We'll follow one layer from birth to full size: the silicide that forms where a 5 nm metal film touches silicon. This is a growth model held at 370 °C, with constants close to those of NiSi. To grow, the layer needs atoms to diffuse across it and then react.

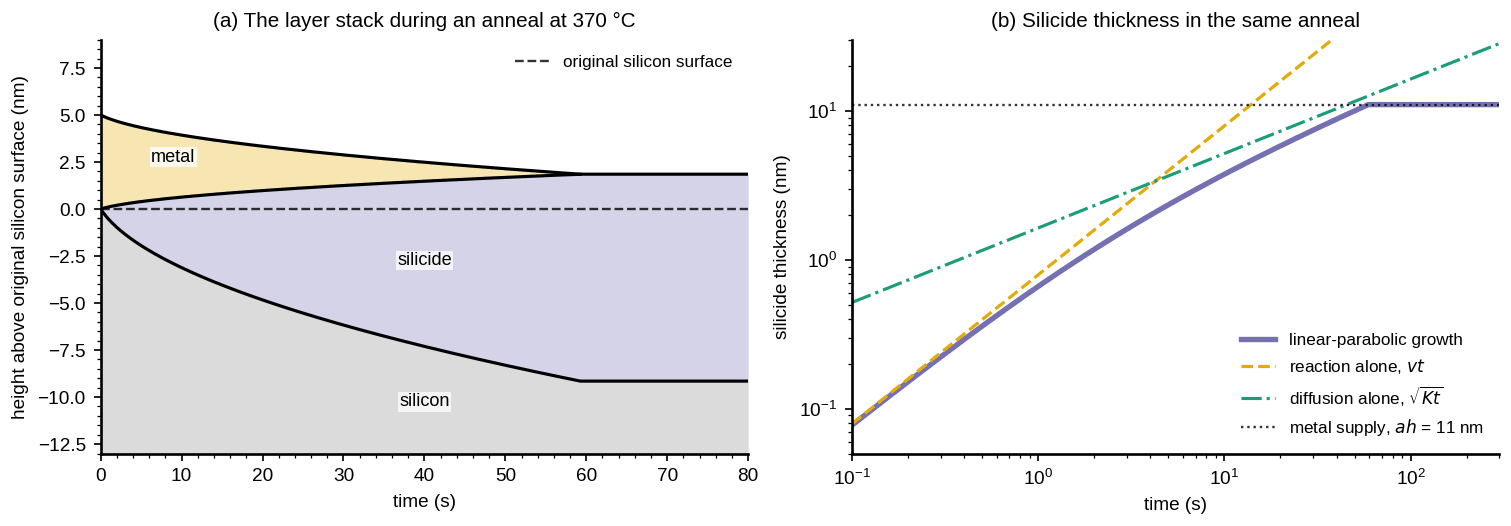

Start at the lower left of the right panel. The newborn layer hugs the dashed line: it is so thin that crossing it costs almost no time, and the reaction sets the pace.

Now go up to where the dashed and dash-dotted lines cross. At that thickness, reaction alone and diffusion alone would each need the same time. But the two steps act in series, so their times add. Move horizontally from the crossing to the thick curve and read the time again: it has doubled. From here on, diffusion takes the larger share.

Then the curve goes flat, because the metal is used up. Look left, at the finished stack. The layer has eaten about 9 nm down into the silicon and swallowed 5 nm of metal, yet it is only 11 nm thick. The missing 3 nm hasn't evaporated. The atoms now fill less volume, and you can watch the top surface sink by just that amount.

Run time: the run behind this needed 0.12 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
